# Charge in a time-dependent uniform magnetic field

## Premises and conventions

A nonrelativistic particle of mass $m$ and charge $q$ moves in a prescribed classical field $\mathbf B=B(t)\,\hat{\mathbf z}$, where $B(t)$ may take either sign. We use SI units, cylindrical coordinates $(\rho,\varphi,z)$ and a dot for the time derivative. The scalar potential is zero, and

$$\mathbf A=\tfrac12\,\mathbf B(t)\times\mathbf r,\qquad \mathbf E=-\dot{\mathbf A}=-\tfrac12\dot B\,\rho\,\hat{\boldsymbol\varphi}.$$

The induced electric field circles the $z$ axis and vanishes on it, so the position of this axis is part of the physical specification. There are no walls, and the particle does not radiate.

The motion along $z$ is free and separates. A spin term proportional to $B(t)S_z$ multiplies an eigenstate of $S_z$ by a phase. We leave both out, and "energy" means the kinetic energy of the transverse motion, the expectation value of

$$H=\frac{(p_x-qA_x)^2+(p_y-qA_y)^2}{2m}.$$

The signed cyclotron and Larmor frequencies are

$$\omega_c(t)=-\frac{qB(t)}{m},\qquad \Omega(t)=\frac{\omega_c(t)}{2}.$$

An electron has $q=-e$ with $e>0$, so its $\Omega$ has the sign of $B$.

## Problem 1. The Larmor rotation

*Show that $L_z=xp_y-yp_x$ is conserved for any $B(t)$, and that a rotation about $z$ turns the problem into a two-dimensional oscillator.*

**Solution.** With $A_x=-By/2$ and $A_y=Bx/2$ we have $\nabla\cdot\mathbf A=0$, $\mathbf A\cdot\mathbf p=BL_z/2$ and $A^2=B^2\rho^2/4$. Expanding the squares gives

$$H=H_0+\Omega(t)L_z,\qquad H_0=\frac{p_x^2+p_y^2}{2m}+\frac12 m\,\Omega(t)^2\rho^2. \tag{1}$$

Both terms of $H_0$ are invariant under rotations about $z$. Hence $L_z$ commutes with $H(t)$ at every time and is conserved.

Now write

$$\psi=e^{-i\theta(t)L_z/\hbar}\chi,\qquad \dot\theta=\Omega,$$

which means $\psi(\rho,\varphi,t)=\chi(\rho,\varphi-\theta,t)$. Differentiating the exponential produces $\Omega L_z\psi$ on the left of $i\hbar\dot\psi=H\psi$, and this cancels the last term of $H$. The rotation commutes with $H_0$, so

$$i\hbar\dot\chi=H_0(t)\chi.$$

This is an isotropic oscillator of frequency $|\Omega(t)|=|\omega_c(t)|/2$. The sign of $B$ enters the angle $\theta$ and drops out of $H_0$. For $L_z=0$ the rotation acts as the identity, and $\psi=\chi$.

## Problem 2. Landau states with zero angular momentum

*For constant $B\neq0$, find the eigenstates with $L_z=0$ and identify their Landau index.*

**Solution.** These states do not depend on $\varphi$. Put $\kappa=m|\Omega|/\hbar$ and $s=\kappa\rho^2$. The transverse Laplacian becomes $4\kappa(s\,\partial_s^2+\partial_s)$, and

$$H=\hbar|\Omega|\left[-2\left(s\,\partial_s^2+\partial_s\right)+\frac s2\right].$$

Acting on $e^{-s/2}L(s)$, the bracket gives $e^{-s/2}\{L-2[sL''+(1-s)L']\}$. The Laguerre polynomials obey $sL_n''+(1-s)L_n'=-nL_n$, so the eigenstates and energies are

$$f_n=\sqrt{\frac\kappa\pi}\;e^{-s/2}L_n(s),\qquad E_n=\hbar|\Omega|(2n+1)=\hbar|\omega_c|\left(n+\tfrac12\right), \tag{2}$$

with $n=0,1,2,\dots$ The area element is $\pi\,ds/\kappa$, and the $L_n$ are orthonormal and complete with weight $e^{-s}$. The $f_n$ therefore form an orthonormal basis of the sector $L_z=0$.

The energies in (2) are the Landau levels, so the radial quantum number $n$ is the Landau index. Each level contributes one state to this sector, and that state is the same function for $B$ and for $-B$.

## Problem 3. The evolving Gaussian

*Up to a time $t_i$ the Larmor frequency has the constant value $\Omega_i\neq0$ and the particle is in $f_0$. Express the later wave function, its mean square radius and its energy through a solution of the classical oscillator equation.*

**Solution.** Try $\psi=N(t)\exp[imw(t)\rho^2/2\hbar]$ with complex $N$ and $w$. The two sides of the Schrödinger equation are

$$i\hbar\dot\psi=\left(i\hbar\frac{\dot N}{N}-\frac m2\dot w\rho^2\right)\psi,\qquad H\psi=\left(-i\hbar w+\frac m2\left(w^2+\Omega^2\right)\rho^2\right)\psi.$$

They agree if $\dot N/N=-w$ and $\dot w+w^2+\Omega^2=0$. The substitution $w=\dot u/u$ gives $N\propto1/u$ and makes the second condition linear:

$$\ddot u+\Omega(t)^2u=0,\qquad \psi=\sqrt{\frac{m}{\pi\hbar}}\;\frac1u\,\exp\left(\frac{im\dot u\rho^2}{2\hbar u}\right). \tag{3}$$

At $t_i$ this equals $f_0$ if we choose

$$u(t_i)=|\Omega_i|^{-1/2},\qquad \dot u(t_i)=i\,|\Omega_i|^{1/2}. \tag{4}$$

Because $\Omega^2$ is real, the Wronskian $\operatorname{Im}(u^*\dot u)$ is constant, and (4) sets it to 1. Thus $u$ has no zero, and $\operatorname{Im}w=1/|u|^2$. The probability density is

$$|\psi|^2=\frac{m}{\pi\hbar|u|^2}\exp\left(-\frac{m\rho^2}{\hbar|u|^2}\right),$$

which is normalised at all times, including an instant at which $B=0$.

The radial derivative of $\psi$ is $imw\rho\,\psi/\hbar$, so $\langle p_x^2+p_y^2\rangle=m^2|w|^2\langle\rho^2\rangle$. The Gaussian integral and (1) then give

$$\langle\rho^2\rangle=\frac\hbar m|u|^2,\qquad E(t)=\langle H\rangle=\frac\hbar2\left(|\dot u|^2+\Omega^2|u|^2\right). \tag{5}$$

## Problem 4. The distribution over Landau levels

*From a time $t_f$ on, the Larmor frequency has the constant value $\Omega_f\neq0$. Find the probability $P_n$ of Landau index $n$ and the final mean energy. Evaluate the result for a sudden step.*

**Solution.** Write $\omega=|\Omega_f|$. For $t\ge t_f$ the solution of (3) has the form

$$u=\frac{a+b}{\sqrt\omega},\qquad a=\alpha\,e^{i\omega(t-t_f)},\qquad b=\beta\,e^{-i\omega(t-t_f)},$$

with $\dot u=i\sqrt\omega\,(a-b)$. Matching $u$ and $\dot u$ at $t_f$ fixes the constants:

$$\alpha=\frac12\left(\sqrt\omega\,u-\frac{i\dot u}{\sqrt\omega}\right)_{t_f},\qquad \beta=\frac12\left(\sqrt\omega\,u+\frac{i\dot u}{\sqrt\omega}\right)_{t_f}. \tag{6}$$

The Wronskian condition becomes $|\alpha|^2-|\beta|^2=1$. We define

$$R=\frac{|\beta|^2}{|\alpha|^2}=\frac{|\beta|^2}{1+|\beta|^2},$$

so that $0\le R<1$ and $1/|\alpha|^2=1-R$.

With $\kappa$ and $s$ taken at the final field, the wave function (3) reads

$$\psi=\sqrt{\frac\kappa\pi}\;\frac{1}{a+b}\exp\left(-\frac{a-b}{a+b}\,\frac s2\right).$$

Its overlap with $f_n$ is a Laplace transform of a Laguerre polynomial:

$$\langle f_n|\psi\rangle=\frac1{a+b}\int_0^\infty e^{-\lambda s}L_n(s)\,ds=\frac1{a+b}\,\frac{(\lambda-1)^n}{\lambda^{n+1}},\qquad \lambda=\frac{a}{a+b}.$$

The integral converges because $\operatorname{Re}\lambda=\tfrac12(1+|a+b|^{-2})$ is positive. Since $\lambda-1=-b/(a+b)$, the overlap reduces to $(1/a)(-b/a)^n$, and its squared modulus is

$$\boxed{P_n=(1-R)\,R^n.} \tag{7}$$

The whole history of the field enters the probabilities through the single number $R$. Summing the geometric series and its derivative gives $\sum_nP_n=1$ and

$$\bar n=\frac{R}{1-R}=|\beta|^2,\qquad E_f=\hbar|\Omega_f|\,(2\bar n+1).$$

The initial energy is $E_i=\hbar|\Omega_i|$, so

$$\frac{E_f}{E_i}=\left|\frac{B_f}{B_i}\right|\frac{1+R}{1-R}. \tag{8}$$

Across a sudden step, $u$ and $\dot u$ are continuous, because $\Omega^2$ stays bounded in (3). Inserting (4) directly into (6) gives

$$R=\left(\frac{|B_f|-|B_i|}{|B_f|+|B_i|}\right)^2.$$

A sudden reversal, $B_f=-B_i$, therefore has $R=0$. This agrees with Problem 2, where $f_0$ is the same function for both signs of the field.

## Problem 5. A linear reversal of any duration

*Let $\Omega=\Omega_0>0$ for $t\le-T$, $\Omega=-\Omega_0t/T$ for $|t|\le T$, and $\Omega=-\Omega_0$ for $t\ge T$. Find $\beta$ in closed form.*

**Solution.** Define the ramp rate and a dimensionless duration,

$$\gamma=\frac{\Omega_0}{T},\qquad \eta=\frac{\gamma T^2}{2}=\frac{\Omega_0T}{2}.$$

During the ramp, $\ddot u+\gamma^2t^2u=0$. For $t>0$, the substitution $u=\sqrt t\,Z(\xi)$ with $\xi=\gamma t^2/2$ turns this into Bessel's equation of order $1/4$ for $Z$. Two solutions are

$$u_e=\sqrt{|t|}\;J_{-1/4}(\xi),\qquad u_o=\operatorname{sgn}(t)\sqrt{|t|}\;J_{1/4}(\xi).$$

By the Bessel series, $u_e$ is a power series in $t^4$, and $u_o$ is $t$ times such a series. Both pass smoothly through $t=0$, the first even and the second odd, with

$$u_e(0)=\frac{(\gamma/4)^{-1/4}}{\Gamma(3/4)},\qquad \dot u_o(0)=\frac{(\gamma/4)^{1/4}}{\Gamma(5/4)}.$$

Their constant Wronskian follows from these values and the reflection formula of the gamma function:

$$W=u_e\dot u_o-u_o\dot u_e=\frac{1}{\Gamma(3/4)\,\Gamma(5/4)}=\frac{2\sqrt2}{\pi}.$$

For $t>0$ the Bessel recurrence relations give

$$\dot u_e=-\gamma t^{3/2}J_{3/4}(\xi),\qquad \dot u_o=\gamma t^{3/2}J_{-3/4}(\xi).$$

Let $F(t)$ be the matrix with columns $(u_e,\dot u_e)$ and $(u_o,\dot u_o)$. The pair $(u,\dot u)$ is carried from $-T$ to $T$ by $M=F(T)F(-T)^{-1}$. Using the parities, and evaluating every function at $t=T$, we find

$$F(-T)^{-1}=\frac1W\begin{pmatrix}\dot u_o&u_o\\ \dot u_e&u_e\end{pmatrix},\qquad M=\frac1W\begin{pmatrix}u_e\dot u_o+u_o\dot u_e&2u_eu_o\\ 2\dot u_e\dot u_o&u_e\dot u_o+u_o\dot u_e\end{pmatrix}. \tag{9}$$

Apply $M$ to the initial values (4) and insert the result into (6). The equal diagonal elements cancel, leaving

$$\beta=\frac i2\left(\Omega_0M_{12}+\frac{M_{21}}{\Omega_0}\right)=\frac iW\left(\Omega_0u_eu_o+\frac{\dot u_e\dot u_o}{\Omega_0}\right).$$

Each term in the last bracket carries a factor $\gamma T^2=2\eta$, so

$$\boxed{\beta=\frac{i\pi\eta}{\sqrt2}\Big[J_{1/4}(\eta)J_{-1/4}(\eta)-J_{3/4}(\eta)J_{-3/4}(\eta)\Big].} \tag{10}$$

## Problem 6. Fast and slow reversal

*Find the limits of (10) for small and large $\eta$. Explain why a slow reversal does not leave the particle in the lowest Landau level.*

**Solution.** As $\eta\to0$, the product $J_\nu J_{-\nu}$ tends to $\sin(\pi\nu)/(\pi\nu)$. The bracket in (10) tends to $4\sqrt2/(3\pi)$, so to leading order $\beta=4i\eta/3$ and $R=16\eta^2/9$. The sudden result $R=0$ is recovered.

For large $\eta$ we use the asymptotic form

$$J_\nu(\eta)=\sqrt{\frac{2}{\pi\eta}}\left[\cos\left(\eta-\frac{\nu\pi}{2}-\frac\pi4+\frac{4\nu^2-1}{8\eta}\right)+O(\eta^{-2})\right]. \tag{11}$$

The product formula for cosines then yields

$$\pi\eta\,J_\nu J_{-\nu}=\cos\nu\pi+\sin2\eta+\frac{4\nu^2-1}{4\eta}\cos2\eta+O(\eta^{-2}).$$

In the difference between $\nu=1/4$ and $\nu=3/4$, the term $\sin2\eta$ cancels and $\cos(\pi/4)-\cos(3\pi/4)=\sqrt2$. Hence

$$\beta=i\left[1-\frac{\cos2\eta}{2\sqrt2\,\eta}+O(\eta^{-2})\right],\qquad \frac{E_f}{E_i}=3-\frac{\sqrt2\cos2\eta}{\eta}+O(\eta^{-2}). \tag{12}$$

In the slow limit $|\beta|^2\to1$, and therefore

$$\boxed{R=\tfrac12,\qquad P_n=2^{-(n+1)},\qquad \bar n=1,\qquad E_f=3E_i.} \tag{13}$$

The adiabatic theorem requires a gap, and the level spacing $2\hbar|\Omega|$ closes at $t=0$. The fractional change of the frequency per radian of oscillation is

$$\frac{|\dot\Omega|}{\Omega^2}=\frac{\tau^2}{t^2},\qquad \tau=\gamma^{-1/2},$$

which exceeds 1 on the part of the ramp with $|t|<\tau$. In the variable $t/\tau$ the equation $\ddot u+\gamma^2t^2u=0$ contains no parameter. Slowing the ramp thus moves its ends outward to $\pm T/\tau=\pm\sqrt{2\eta}$ and leaves the scaled passage through zero unchanged.

On a stretch of the ramp where $\xi\gg1$ throughout, (11) shows that $u$ is a combination of $|\Omega|^{-1/2}e^{\pm i\xi}$ with constant coefficients, up to relative corrections of order $1/\xi$. Such a stretch leaves $|\alpha|$ and $|\beta|$ unchanged in the slow limit. A slow linear ramp that stops at a nonzero field before the crossing therefore has $R\to0$. A slow linear reversal between unequal field strengths has $R\to1/2$, and (8) gives $E_f/E_i\to3|B_f/B_i|$. The tripling in (13) is the case of equal strengths.

## Problem 7. The size of the packet

*For the reversal of Problem 5, find the root-mean-square radius $\rho_{\rm rms}=\langle\rho^2\rangle^{1/2}$ at the zero crossing and after the ramp. For $\tau\le T$, give an upper bound that holds at all times.*

**Solution.** By (4) and (5), the initial radius is $\rho_i=(\hbar/m\Omega_0)^{1/2}$.

The first row of $F(-T)^{-1}$ in (9), applied to (4), gives the coefficient of $u_e$ in $u$ as $\sqrt{2\eta}\,[J_{-3/4}(\eta)+iJ_{1/4}(\eta)]/W$. Since $u_o(0)=0$, the radius $\rho_0$ at the crossing obeys

$$\rho_0^2=\frac{\hbar\tau}{m}\,\frac{\pi^2\eta\left[J_{1/4}(\eta)^2+J_{-3/4}(\eta)^2\right]}{2\,\Gamma(3/4)^2}\;\longrightarrow\;\frac{\pi}{\Gamma(3/4)^2}\,\frac{\hbar\tau}{m}\qquad(\eta\to\infty). \tag{14}$$

The packet stays finite, whereas the radius $(\hbar/m|\Omega|)^{1/2}$ of the instantaneous state $f_0$ diverges at the crossing.

After the ramp, $\rho_{\rm rms}=\rho_i|a+b|$. The relative phase of $a$ and $b$ advances at the rate $2\Omega_0=|\omega_c|$, so the radius oscillates at the cyclotron frequency between

$$\rho_\pm=\rho_i\left(\sqrt{\bar n+1}\pm\sqrt{\bar n}\right). \tag{15}$$

In the slow limit these extremes are $(\sqrt2\pm1)\rho_i$.

For the bound, differentiate the energy in (5) and use (3):

$$\dot E=\hbar\,\Omega\dot\Omega\,|u|^2=m\,\Omega\dot\Omega\,\langle\rho^2\rangle.$$

This is the power delivered by the induced electric field. The energy falls while $|B|$ decreases and rises while $|B|$ increases. Because $E_f\ge E_i$ by (8), we have $E(t)\le E_f$ at all times. Equation (5) then bounds both $|\dot u|$ and $|\Omega u|$ by $(2E_f/\hbar)^{1/2}$.

For $|t|\le\tau$, the first bound gives $|u|\le|u(0)|+\tau(2E_f/\hbar)^{1/2}$. For $|t|\ge\tau$ we have $|\Omega|\ge1/\tau$, and the second gives $|u|\le\tau(2E_f/\hbar)^{1/2}$. Both ranges are covered by

$$\rho_{\rm rms}(t)\le\rho_0+\tau\sqrt{2E_f/m}. \tag{16}$$

## Problem 8. A free electron in a ramped long solenoid

*An evacuated solenoid has radius $r_s$ = 5 mm and $n_w$ = 1000 turns per metre. Treat it as infinitely long, with a field that follows the current without retardation and with no electrostatic field inside. An electron is prepared in $f_0$, centred on the axis, at $B_0$ = 1 mT. The current is reversed linearly over a time $2T$, with $T$ = 1000 ns. Find the final level populations and mean energy, compare the packet with the bore, and repeat the energy calculation for other ramp times.*

**Solution.** Ampère's law gives the uniform interior field $B=\mu_0n_wI$, so the current runs from 0.796 A to the opposite value. Faraday's law on a circle about the solenoid axis gives $2\pi\rho E_\varphi=-\pi\rho^2\dot B$. This is the electric field of our premises, with the $z$ axis on the solenoid axis. During the ramp it is $E_\varphi=B_0\rho/2T$, which reaches 2.50 V/m at the winding.

With $m$ the electron mass, the scales of the motion are:

| Quantity | Formula | Value |
|---|---|---|
| Larmor frequency | $\Omega_0=eB_0/2m$ | 8.79 × 10⁷ rad/s |
| Initial energy | $E_i=\hbar\Omega_0$ | 5.79 × 10⁻⁸ eV |
| Initial radius | $\rho_i=(\hbar/m\Omega_0)^{1/2}$ | 1.15 µm |
| Half-width of the nonadiabatic interval | $\tau=(T/\Omega_0)^{1/2}$ | 107 ns |
| Dimensionless duration | $\eta=\Omega_0T/2$ | 44.0 |

**Populations and energy.** Equation (10) gives $\bar n$ = 0.984 and $R$ = 0.496. The populations from (7) are:

| Landau index | This ramp | Slow limit |
|---|---|---|
| 0 | 0.504 | 1/2 |
| 1 | 0.250 | 1/4 |
| 2 | 0.124 | 1/8 |
| 3 and above | 0.122 | 1/8 |

The final mean energy is 1.72 × 10⁻⁷ eV, or 2.968 times the initial energy. The expansion (12) gives 2.968 for the same ratio.

**Size.** By (14), the radius at the zero crossing is 5.07 µm. By (15), after the ramp it oscillates between 0.478 µm and 2.75 µm, at the cyclotron frequency $\Omega_0/\pi$ = 28.0 MHz. The bound (16) is 31.3 µm, less than a hundredth of the solenoid radius. The Gaussian density of Problem 3 puts a probability $\exp(-r_s^2/\rho_{\rm rms}^2)$ beyond the winding, and the magnitude of this exponent is at least 2.6 × 10⁴, to the figures shown, throughout the motion.

**Other ramp times.** At the same $B_0$, equations (8) and (10) give:

| $T$ (ns) | $\eta$ | $R$ | $E_f/E_i$ |
|---|---|---|---|
| 1 | 0.0440 | 0.00342 | 1.007 |
| 10 | 0.440 | 0.239 | 1.629 |
| 100 | 4.40 | 0.529 | 3.251 |
| 1000 | 44.0 | 0.496 | 2.968 |
| 10000 | 440 | 0.500 | 2.997 |

The fastest of these reversals leaves the electron in the lowest Landau level with a probability above 99 percent. For large $\eta$ the energy ratio oscillates about 3, with the decreasing envelope $\sqrt2/\eta$ of (12). In the limit of a slow reversal the electron keeps $L_z=0$, remains in the lowest level with probability $1/2$, and gains on average $2E_i=\hbar eB_0/m$ = 1.16 × 10⁻⁷ eV from the induced electric field. Its mean transverse energy is tripled.

The energy ratio rises from the sudden value 1, overshoots 3 once $\eta$ is of order one, and then oscillates about the slow limit with decreasing amplitude. The curve shows $E_f/E_i$ from (8) and (10) against the ramp time $T$ at fixed $B_0$ = 1 mT, and the points mark the three fastest ramps of the table. By (12), the period of the oscillation in $T$ approaches $2\pi/\Omega_0$ = 71.4 ns.

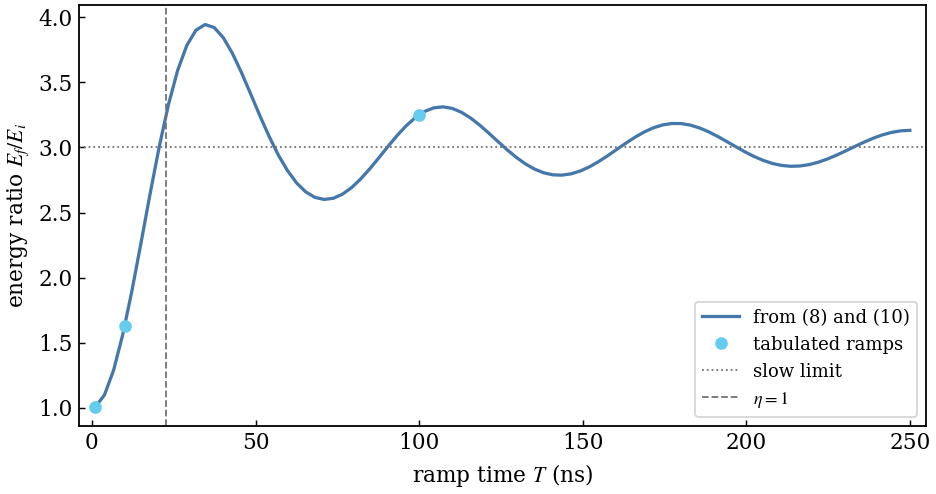

